Ray bending in the far field of a screw dislocation in Si

An X-ray wavefield crosses a thin layer inside a Si crystal, far from a screw dislocation. How do its sideways deflection and its diffracted intensity respond when one condition is changed?

Conventions

We take symmetric Laue geometry, two beams, one polarisation and no absorption. Depth z runs along the reflecting planes, x along the reciprocal lattice vector h (|h| = 1/spacing), and y normal to the plane of incidence. The Bragg angle is θ and the Pendellösung period in depth is Λ₀. Derivatives along the incident and diffracted beams are

∂₀ = cos θ ∂/∂z − sin θ ∂/∂x,  ∂ₕ = cos θ ∂/∂z + sin θ ∂/∂x.

For carrier waves exp(2πi k·r) meeting the Bragg condition, and a displacement field u, the Takagi–Taupin equations read

∂₀D₀ = iκDₕ exp(iφ),  ∂ₕDₕ = iκD₀ exp(−iφ),

with φ = 2π h·u and κ = π cos θ/Λ₀. The phase of Dₕ is chosen to make κ positive.

Ray equations

Put D₀ = A exp(iS) and Dₕ = ξA exp(i(S − φ)). The eikonal premise is that A and ξ vary slowly enough for their derivatives to be dropped here; we require |β|Λ₀ ≪ 1, with β defined below. Then ∂₀S = κξ and ∂ₕ(S − φ) = κ/ξ. Eliminating S gives

κ(∂ₕξ + ξ⁻²∂₀ξ) = ∂₀∂ₕφ.  (1)

Label the tie point by η = (ξ − 1/ξ)/2, so that ξ = η + s√(1 + η²) on branch s = ±1. At finite η, ξ cannot pass through zero, so a ray keeps its branch.

The ray follows the energy flow, of which the diffracted beam carries the share w = ξ²/(1 + ξ²). Along it, d/dz = [(1 − w)∂₀ + w∂ₕ]/cos θ. Applying this to η, using (1), and to x gives

dη/dz = β = (Λ₀/cos²θ) ∂₀∂ₕ(h·u),
dx/dz = (2w − 1) tan θ = s tan θ · η/√(1 + η²).  (2)

For constant β, a ray starting at x = z = 0 with η = ηᵢ has η = ηᵢ + βz. Integrating the slope gives the hyperbola of Penning, Polder and Kato:

[βx/tan θ + s√(1 + ηᵢ²)]² − (βz + ηᵢ)² = 1.  (3)

Let Δx and Δw be the changes in x and w after a thickness t, relative to a perfect crystal with the same ηᵢ. To first order in βt,

Δx ≈ sβt² tan θ/[2(1 + ηᵢ²)^(3/2)],
Δw ≈ sβt/[2(1 + ηᵢ²)^(3/2)].  (4)

Reference case

Take x along [110], y along [−110] and z along [001]. The dislocation runs along x at y = 0, with Burgers vector b = ½[110]. The 220 reflection gives n = h·b = 2. Let ζ be depth measured from the line. In an unbounded, linearly elastic crystal, the displacement u along [110] obeys

½(C₁₁ − C₁₂) ∂²u/∂y² + C₄₄ ∂²u/∂ζ² = 0,

so u = (b/2π) arg(qy + iζ), with q² = 2C₄₄/(C₁₁ − C₁₂). The compiled values C₁₁ = 165.64, C₁₂ = 63.94 and C₄₄ = 79.51 GPa (Oses 2018) give q = 1.25. Since u is independent of x,

β = Λ₀ ∂²(h·u)/∂z² = −nΛ₀qyζ/[π(q²y² + ζ²)²].  (5)

We hold β at its value in the layer's mid-plane, ζ = −d. We assume Λ₀ = 40 μm and θ = 0.2 rad, so the numbers below belong to this model. The reference ray has s = +1 and ηᵢ = 0, with y = 160 μm, d = 120 μm and t = 80 μm.

Then β = 0.206 mm⁻¹, βΛ₀ = 0.00825 and βt = 0.0165. Equations (2) and (3) give Δx = 134 nm and Δw = 0.00825. Integrating (2) with the depth-dependent β of (5) instead gives Δx = 130 nm, smaller by 3.0 percent.

Predictions from (4) and (5)

Each change leaves the other parameters fixed.

(a) Take the other branch. At equal η its sideways flow is opposite, so Δx and Δw change sign.

(b) Reverse b or h. Either reverses n and β, so Δx and Δw change sign. The x axis turns with h, however: reversing h leaves the bending direction in the crystal unchanged.

(c) Double both y and d. Strain falls as 1/distance and its gradient as 1/distance², so both responses drop to 1/4.

(d) Halve Λ₀. The change in η is Λ₀|h| times the change in the planes' tilt ∂u/∂z. Stronger coupling therefore halves both responses.

(e) Halve t about the same mid-plane. The slope grows linearly with depth, so Δw drops to 1/2 and Δx to 1/4.

(f) Double θ. Equation (5) contains no θ, so Δw stays. The ray fan widens, multiplying Δx by tan 2θ/tan θ = 2.09.

(g) Start at ηᵢ = 1. The ray already leans towards its limiting slope tan θ and responds less: both factors are 2^(−3/2) = 0.354.

Calculation from (2) and (3)

Change | Δx (nm) | Δx/reference | Δw/reference
(a) s = −1 | −134 | -1.000 | -1.000
(b) n = −2 | −134 | -1.000 | -1.000
(c) distance doubled | 33.5 | 0.250 | 0.250
(d) Λ₀ halved | 66.9 | 0.500 | 0.500
(e) t halved | 33.5 | 0.250 | 0.500
(f) θ doubled | 279 | 2.086 | 1.000
(g) ηᵢ = 1 | 46.9 | 0.351 | 0.349

Every predicted sign holds. The largest departure from a predicted factor is 1.2 percent, for Δw in (g), where the response weakens further as η grows across the layer.

Consequence for the dynamical image

The Takagi–Taupin equations give ∂₀|D₀|² + ∂ₕ|Dₕ|² = 0. For a wavefield whose intensities are uniform along x, the total intensity is therefore constant in depth, and Δw is the change in diffracted intensity per unit total intensity.

Because β is odd in y, the reference layer brightens the diffracted beam of branch s = +1 at y > 0 and darkens it at y < 0. Reversing b, h or the branch exchanges the bright and dark sides. If both branches are equally strong at the same ηᵢ and their intensities add without interference, their contributions cancel.

Each curve of Δw against y changes sign at y = 0, with a bright lobe on one side and a dark lobe on the other, and the two branches are mirror images. The curves are drawn for ηᵢ = 0, d = 120 μm, t = 80 μm and Λ₀ = 40 μm; with β held at its mid-plane value, the response is strongest at |y| = d/(√3 q) = 55 μm. Using the depth-dependent β of (5) makes the lobes somewhat stronger but changes little at the reference ray and beyond.

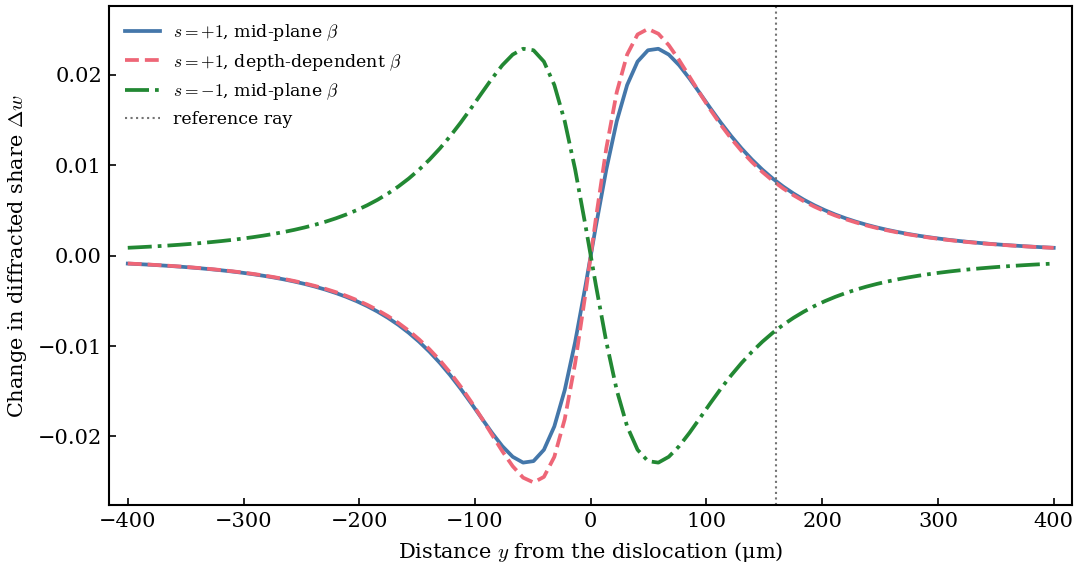

